## The constant permittivity behind the interface force sum rule

Electrons of constant effective mass $m$ occupy $z>0$ behind a hard wall at $z=0$. Subband $i$ holds $n_i$ electrons per area in a real normalised state $\psi_i$, so the density is $n(z)=\sum_i n_i\psi_i^2$ and $n_s=\sum_i n_i$. The depletion charge, of areal density $-eN_d$ with $e>0$, lies behind the gas. In Hartree theory the sum rule reads

$$S\equiv\sum_i n_i\frac{\hbar^2}{2m}|\psi_i'(0)|^2=\frac{e^2n_s}{\varepsilon}\left(N_d+\frac{n_s}{2}\right)\equiv S_0 .$$

The assumption examined here is that $\varepsilon$ does not depend on the field.

### Where it enters

Multiply the Schrödinger equation by $2\psi_i'$ and integrate over $z>0$. Since $\psi_i$ vanishes at the wall and deep in the channel,

$$\frac{\hbar^2}{2m}|\psi_i'(0)|^2=\int_0^\infty V'(z)\,\psi_i^2\,dz .$$

The Hartree potential energy obeys $V'=eF$, where $F$ is the electric field along $+z$. Let $D$ be the displacement without the uniform, field-independent polarisation of the channel. Gauss's law gives $dD/dz=-en$, with $D=eN_d$ behind the gas and $D=e(N_d+n_s)$ at the wall. Weighting by $n_i$ and summing,

$$S=e\int_0^\infty nF\,dz=\int_{eN_d}^{e(N_d+n_s)}F(D)\,dD .$$

This step needs a local relation $F(D)$, the same throughout the channel, but not a linear one. Constant permittivity enters now: inserting $F=D/\varepsilon$ gives $S_0$.

### The first correction

Wurtzite GaN has no inversion symmetry along its $c$ axis, so for a channel normal to $c$ symmetry permits a quadratic term:

$$D=\varepsilon F\left(1+\frac{F}{F_1}\right),\qquad F=\frac{D}{\varepsilon}-\frac{D^2}{\varepsilon^2F_1}+O(F_1^{-2}).$$

Here $\varepsilon$ is the permittivity at zero field and $F_1$ sets the strength of the nonlinearity. Integrating the second term of $F(D)$ gives

$$\delta S=-\frac{e^3n_s}{3\varepsilon^2F_1}\left(n_s^2+3n_sN_d+3N_d^2\right),$$

$$\frac{\delta S}{S_0}=-\frac{2e}{3\varepsilon F_1}\,\frac{n_s^2+3n_sN_d+3N_d^2}{n_s+2N_d}.$$

Reversing the sign of $F_1$ reverses the correction. The individual $n_i$ do not appear, so the corrected rule is still independent of the subband filling. Temperature can enter only through $n_s$, $N_d$, $\varepsilon$ and $F_1$.

### Size in an InAlN/GaN channel

Take a model channel at 600 K with $n_s=$ 2 × 10¹³ cm$^{-2}$ and an assumed $N_d=$ 10¹² cm$^{-2}$. The relative permittivity along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K), assumed to hold at the channel temperature. The nonlinearity is an assumed $F_1=$ 10 V/nm.

| Quantity | Value |
|---|---|
| Linear field at the wall, $e(N_d+n_s)/\varepsilon$ | 0.365 V/nm |
| $S_0$ | 6.13 MPa |
| First correction $\delta S$ | −0.150 MPa |
| $\delta S/S_0$ | −2.44 % |
| Relative change with the quadratic relation inverted in full | −2.32 % |

The last row follows from the positive-field root

$$F=\frac{F_1}{2}\left(\sqrt{1+\frac{4D}{\varepsilon F_1}}-1\right),$$

integrated over $D$ without expansion. These percentages belong to the model, because they rest on the assumed $F_1$; at fixed densities and $\varepsilon$, the first correction scales as $1/F_1$.

The plot below shows the relative change of $S$ from $S_0$ against $F_1$, with $n_s=$ 2 × 10¹³ cm$^{-2}$, $N_d=$ 10¹² cm$^{-2}$ and a relative permittivity of 10.4 held fixed. The first correction overstates the reduction of $S$, most clearly at small $F_1$. As $F_1$ grows, the two curves merge and approach zero.

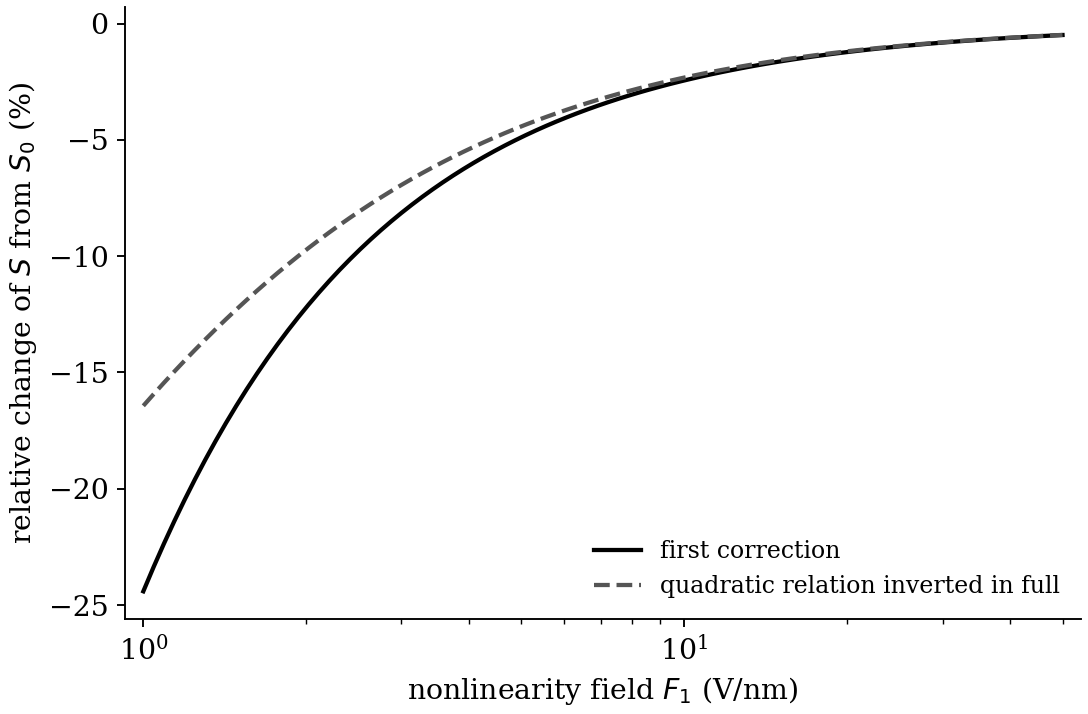

